# One-pulse island density: the assumption of instantaneous release

## Model and result

Ligand combustion frees $n_0$ Pt atoms per area on bare, uniform SiO₂. Adatoms, of density $n$, move with constant diffusivity $D$ and do not desorb. Dimers and larger islands, of total density $N$, are stable, immobile and treated as points. All capture numbers equal one constant $\sigma$, defined so that dimers form at the rate $\sigma Dn^2$ per area and islands capture adatoms at the rate $\sigma DnN$. With a release rate $F(t)$ per area, the mean-field equations are

$$\frac{dn}{dt}=F-2\sigma Dn^2-\sigma DnN,\qquad \frac{dN}{dt}=\sigma Dn^2. \tag{1}$$

Write $u=n/n_0$ and $v=N/n_0$. For $F=0$, the clock $d\tau=\sigma Dn\,dt$ makes them linear: $du/d\tau=-2u-v$ and $dv/d\tau=u$. Starting from $u=a$, $v=b$,

$$u=[a-(a+b)\tau]e^{-\tau},\qquad v=[b+(a+b)\tau]e^{-\tau}.$$

The adatoms are used up at $\tau=a/(a+b)$, where $v$ has reached

$$G(a,b)=(a+b)\exp\left(-\frac{a}{a+b}\right). \tag{2}$$

Instantaneous release means $a=1$, $b=0$ and no later source. The final island density is then $N_\infty=n_0/e$, whatever the value of $D>0$.

## Where the assumption enters

The new clock removes $D$ because $D$ multiplies every rate in (1) when $F=0$. A source that is still running adds $F/(\sigma Dn_0^2u)$ to $du/d\tau$, and $D$ no longer cancels.

Replace instantaneous release by first-order combustion with time constant $t_r$, running to completion. Pt that still carries ligands is taken neither to move nor to capture adatoms. With $s=t/t_r$, the unreleased fraction is $r=e^{-s}$, the released fraction is $\theta=1-r$, and $F=n_0r/t_r$. Equations (1) become

$$\frac{du}{ds}=r-\varepsilon(2u^2+uv),\qquad \frac{dv}{ds}=\varepsilon u^2,\qquad \varepsilon=\sigma Dn_0t_r, \tag{3}$$

with $u=v=0$ at $s=0$. The parameter $\varepsilon$ is the release time divided by the encounter time $1/(\sigma Dn_0)$.

## The first correction

Let $w=u+r$ be the fraction of Pt not yet in islands, so that $dw/ds=-\varepsilon(2u^2+uv)$. By (2), $G(w,v)$ is the scaled final density that would result if all remaining Pt were released at time $s$. It starts at $1/e$ and ends at $N_\infty/n_0$.

With $x=w/(w+v)$, its derivatives are $\partial G/\partial w=xe^{-x}$ and $\partial G/\partial v=(1+x)e^{-x}$. Hence

$$\frac{dG}{ds}=\varepsilon ue^{-x}[u-x(u+v)]=-\varepsilon\,\frac{uvr\,e^{-x}}{w+v}. \tag{4}$$

The right side is negative for $s>0$, so gradual release lowers the island density for every $\varepsilon>0$. Because $v$ is itself of order $\varepsilon$, the correction has no linear term.

For $\varepsilon\ll1$, iterating (3) gives $u=\theta-2\varepsilon V+O(\varepsilon^2)$ and $v=\varepsilon V-4\varepsilon^2W+O(\varepsilon^3)$, where

$$V=\int_0^s\theta^2\,ds'=s-\theta-\frac{\theta^2}{2},\qquad W=\int_0^s\theta V\,ds'=\frac{(s-\theta)^2}{2}-\frac V2+\frac{\theta^3}{6}.$$

Both $x$ and $w+v$ equal $1-\varepsilon V+O(\varepsilon^2)$, so (4) becomes

$$e\,\frac{dG}{ds}=-\varepsilon^2r\theta V+\varepsilon^3\left(2r^2V^2+4r\theta W\right)+O(\varepsilon^4).$$

Using $r\,ds=d\theta$ and $dV/d\theta=\theta^2/(1-\theta)$, integration by parts gives

$$\int_0^\infty r\theta V\,ds=\frac12\int_0^1\theta^2(1+\theta)\,d\theta=\frac{7}{24}.$$

In the same way, $r^2V^2$ integrates to $17/720$ and $r\theta W$ to $199/720$. Therefore

$$\boxed{N_\infty=\frac{n_0}{e}\left[1-\frac{7}{24}\varepsilon^2+\frac{83}{72}\varepsilon^3+O(\varepsilon^4)\right]} \tag{5}$$

The first correction is the quadratic term, and the cubic term is $83\varepsilon/21$ times as large in magnitude. To leading order, the sensitivity to diffusivity is $d\ln N_\infty/d\ln D=-7\varepsilon^2/12$.

## Slow release

For $\varepsilon\gg1$, balance release against capture by islands in (3): $r=\varepsilon uv$. Then $v^2\,dv/ds=r^2/\varepsilon$, which integrates to $v^3=3(1-r^2)/(2\varepsilon)$.

At fixed $s$, this solution makes the dropped terms $2\varepsilon u^2$ and $du/ds$ of order $\varepsilon^{-1/3}$ and $\varepsilon^{-2/3}$, while $r$ is of order one. The initial stage before the balance sets in has $s$, $u$ and $v$ of order $\varepsilon^{-1/2}$, so the integration constant vanishes at leading order. Thus

$$N_\infty\simeq n_0\left(\frac{3}{2\varepsilon}\right)^{1/3}\propto D^{-1/3}. \tag{6}$$

## Size for a model of Pt on SiO₂

Take $T=$ 550 K and $D=D_0e^{-E/k_BT}$, with hopping barrier $E$. The assumed parameters are $n_0=$ 0.1 nm⁻², $\sigma=$ 2, $t_r=$ 0.1 s and $D_0=$ 0.001 cm²/s. The following numbers belong to this model.

- **Assumed barrier of 1.2 eV.** Here $D=$ 1.01 nm²/s and $\varepsilon=$ 0.0202. The first correction lowers $N_\infty$ from 3.68 × 10¹² cm⁻² by a fraction 1.2 × 10⁻⁴. The cubic term restores 9.5 × 10⁻⁶, less than a tenth of that. Complete consumption requires a wait long compared with the decay time of the last adatoms, $1/(\sigma DN_\infty)=$ 13 s.
- **Assumed barrier of 0.5 eV.** Here $D=$ 2.62 × 10⁶ nm²/s and $\varepsilon=$ 5.24 × 10⁴. The leading-order result (6) gives $N_\infty\approx$ 3 × 10¹¹ cm⁻², a fraction 0.08 of $n_0/e$.

The two regimes are separated by $\varepsilon=1$, which corresponds to the barrier

$$E^*=k_BT\ln(\sigma D_0n_0t_r),$$

equal to 1.02 eV in this model. Since $\varepsilon=e^{(E^*-E)/k_BT}$, the diffusivity-independent value $n_0/e$ is approached when $E$ exceeds $E^*$ by several $k_BT$, with a leading fractional deficit of $\tfrac{7}{24}e^{-2(E-E^*)/k_BT}$.

The barrier $E$ runs between its two assumed values in the plot, which shows both limiting forms of $N_\infty$ at $T=$ 550 K with $n_0$, $\sigma$, $t_r$ and $D_0$ fixed as above. The slow-release result (6) rises with $E$ and crosses the constant $n_0/e$ at 0.85 eV, somewhat below $E^*$. By (4) the true density stays below $n_0/e$, so (6) overestimates it beyond this crossing.

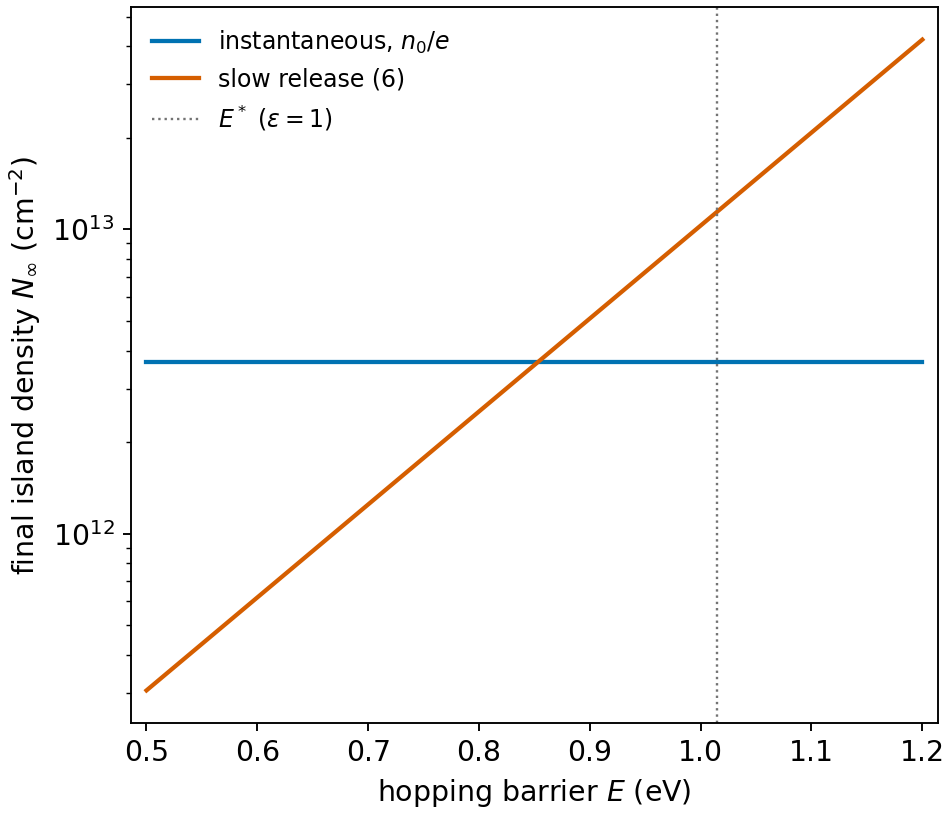

